Mean-field asperity interaction on a porous polishing pad

PROBLEM

A porous polishing pad is pressed against a flat, rigid wafer. Its asperities stand on a thin skin. Below the skin, straight vertical pore walls carry the load down to a rigid backing. When the asperities push on the wafer, the walls shorten and the skin moves away from the wafer. Each asperity therefore feels the load on all the others through the common motion of its base.

Conventions

- p is the mean pressure, that is, force divided by nominal area, and is positive in compression.
- The base plane is the plane of the skin from which asperity heights z are measured.
- d is the distance from the unloaded position of the base plane to the wafer surface.
- g is the distance from the actual, displaced base plane to the wafer surface.
- β is the displacement of the base plane per unit of mean pressure.

The base moves away from the wafer by βp, so g = d + βp.

Data of the model pad (all assumed parameters)

- Asperity density: η = 200 per mm²
- Summit radius: R = 30 µm
- Decay length of the height distribution: s = 4 µm
- Young's modulus of asperities and walls: E = 10 MPa
- Poisson's ratio: ν = 0.4
- Height of the pore walls: L = 400 µm
- Fraction of the cross-section filled by walls: f = 0.25

The heights follow the probability density (1/s) exp(−z/s) for z ≥ 0. Each summit obeys Hertz's law for a sphere on a rigid plane: linear elasticity, no friction or adhesion, and an indentation small compared with R. The walls are linear elastic, remain straight and can expand freely sideways into the pores. The skin spreads the asperity forces into a uniform pressure on the walls.

Questions

(a) Find the base compliance β and the pressure scale p0 of the asperity layer.

(b) The wafer is held at d = 8 µm. Find the mean pressure, and compare it with that of the same asperities on rigid walls.

(c) Show how the real contact area depends on pressure, and evaluate it at p = 20 kPa.

(d) Find the separation d and the contact stiffness at p = 20 kPa.

(e) The wafer now has a wide recess of depth H = 1 µm. The raised region carries 20 kPa. Find the pressure in the recess and the effect of the compliant walls on the removal of the step.

SOLUTION

(a) Base compliance and pressure scale

The walls fill the fraction f of the cross-section, so the stress in them is p/f. Their strain is p/(fE), and their shortening is Lp/(fE). Dividing by p gives

β = L/(fE) = 400 µm / (0.25 × 10 MPa) = 0.160 µm/kPa.

Next, take the gap g as fixed, with g ≥ 0. A summit of height z > g is indented by δ = z − g. With the wafer rigid, the effective modulus is

E* = E/(1 − ν²) = 11.9 MPa,

and Hertz's law gives the force (4/3) E* √R δ^(3/2) on the summit. Summing over all touching summits per unit area gives

p = η ∫₀^∞ (4/3) E* √R δ^(3/2) (1/s) exp[−(g + δ)/s] dδ.

Substitute t = δ/s. The factor exp(−g/s) comes out of the integral, and what remains is

∫₀^∞ t^(3/2) exp(−t) dt = Γ(5/2) = 3√π/4.

The result is the exponential contact law

p = p0 exp(−g/s), with p0 = √π η E* √(R s³).

The units agree: η has the unit 1/m², √(R s³) has the unit m², and E* supplies the pascal. With the data,

p0 = 185 kPa.

This is the pressure at g = 0. The contact law therefore covers pressures up to p0.

(b) Pressure at a given separation

The contact law contains the actual gap g, while the wafer position fixes d. Inserting g = d + βp gives

p = p0 exp[−(d + βp)/s].

The pressure now stands on both sides. Define the dimensionless base displacement u = βp/s. Multiplying the equation by β/s gives

u = (βp0/s) exp(−d/s) exp(−u),

and moving the last factor to the left gives

u exp(u) = x, with x = (βp0/s) exp(−d/s).

The Lambert function W(x) is defined by W exp(W) = x. Here x is positive. The product u exp(u) is negative for u < 0 and rises steadily from zero for u > 0, so there is one real solution, u = W(x). Hence

p = (s/β) W[(βp0/s) exp(−d/s)].

For d = 8 µm the numbers are

βp0/s = 7.40
x = 1.00
W(x) = 0.568
s/β = 25 kPa
p = 14.2 kPa.

To check this, compute the base displacement: βp = 2.27 µm. The actual gap is then g = 10.3 µm, and the contact law at that gap returns p0 exp(−g/s) = 14.2 kPa, the same pressure.

With rigid walls, β = 0 and the gap equals d. The pressure would be

p_rigid = p0 exp(−d/s) = 25.0 kPa.

The ratio of the two pressures is

p/p_rigid = exp(−βp/s) = 0.567.

Since βp/s is positive, this ratio is below 1. At a given separation, the interaction lowers the load.

The general formula also contains the rigid case. From the definition, W(x)/x = exp(−W), which tends to 1 as x tends to 0. For β → 0 the formula therefore becomes p = p0 exp(−d/s).

Compliant walls are compared with rigid ones in the figure, which shows the mean pressure p on a logarithmic scale against the separation d, with s = 4 µm and p0 = 185 kPa for both and β = 0.160 µm/kPa for the compliant walls. The rigid-wall pressure follows a straight line. The compliant-wall pressure lies far below it at small d and approaches it as d grows.

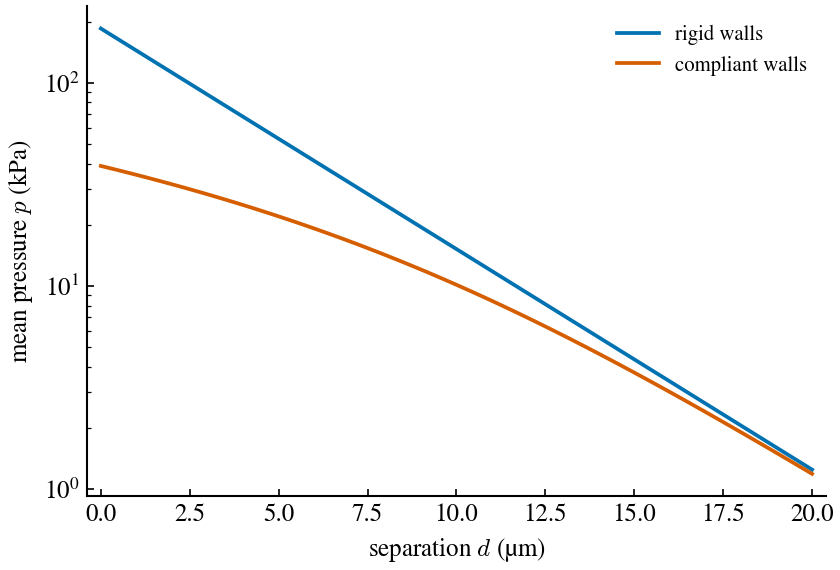

(c) Real contact area

In Hertz's law a summit indented by δ has the contact area πRδ. The real contact area per unit nominal area is

A = η ∫₀^∞ πRδ (1/s) exp[−(g + δ)/s] dδ = πηRs exp(−g/s).

Both A and p contain the gap through the same factor exp(−g/s). Dividing one by the other removes it:

A/p = πηRs/p0 = √(πR/s)/E*.

The area is proportional to the load, and β does not enter the slope. The base displacement changes the separation d at which a given load is reached, but it leaves the relation between area and load as it was.

The number of touching summits explains this. Per unit nominal area it is

n = η exp(−g/s),

so the mean contact area per touching summit is A/n = πRs, and the mean force is p/n = p0/η. Neither depends on the gap. A higher load brings more summits into contact while these two means stay fixed.

At p = 20 kPa the results are

n = 21.6 per mm²
A = 0.815 % of the nominal area
p/A = 2.45 MPa.

The last value is the mean pressure within the real contacts. It equals E* √[s/(πR)], so it is the same at every load covered by the contact law.

(d) Separation and stiffness at a set pressure

When the pressure is given, the Lambert function is not needed. Taking the logarithm of the contact law gives the actual gap

g = s ln(p0/p) = 8.90 µm.

Subtracting the base displacement βp = 3.20 µm gives

d = s ln(p0/p) − βp = 5.70 µm.

On rigid walls the wafer would stand at the full 8.90 µm. The compliant walls let it come closer by βp at the same pressure.

The stiffness per unit area is k = −dp/dd, the rise in pressure per unit of approach. Differentiating

ln p = ln p0 − (d + βp)/s

with respect to d gives

(1/p) dp/dd = −(1/s)(1 + β dp/dd).

Collecting the terms in dp/dd gives

k = p/(s + βp), or 1/k = s/p + β.

The asperity layer, with compliance s/p, and the pore walls, with compliance β, act as two springs in series. At 20 kPa,

k = 2.78 kPa/µm,

compared with p/s = 5 kPa/µm for rigid walls.

(e) Pressure in a wide recess

Let the raised region and the recess each be wide enough to meet many asperities and to have a mean pressure of its own. Let the skin bend freely at the border between them, so that the walls below each region respond to the pressure of that region alone. Edge effects are left out of the model.

Call the pressures p₁ on the raised region and p₂ in the recess. The separation in the recess is d + H, which multiplies the argument of W by exp(−H/s). On the raised region that argument is u₁ exp(u₁), with

u₁ = βp₁/s = 0.800.

Therefore

p₂ = (s/β) W[u₁ exp(u₁ − H/s)].

The argument is 1.39, its Lambert function is 0.693, and the pressure in the recess is

p₂ = 17.3 kPa.

Now assume Preston's law, in which the removal rate is proportional to pressure times sliding speed, with the same coefficient and speed in both regions. The ratio of the removal rates is then the ratio of the pressures:

compliant walls: p₂/p₁ = 0.867
rigid walls: p₂/p₁ = exp(−H/s) = 0.779.

The compliant pad removes material in the recess at a rate closer to that on the raised region. The sign of this effect follows from the contact law written for both regions:

ln(p₁/p₂) = [H − β(p₁ − p₂)]/s.

Because p₁ exceeds p₂, the bracket is smaller than H. The walls below the raised region shorten more than those below the recess, and this difference offsets part of the step.

The step height falls at a rate proportional to p₁ − p₂. This difference is 2.67 kPa with compliant walls and 4.42 kPa with rigid walls, both at p₁ = 20 kPa. In this model the compliant walls reduce the instantaneous rate of step removal to 60.3 % of its rigid-wall value.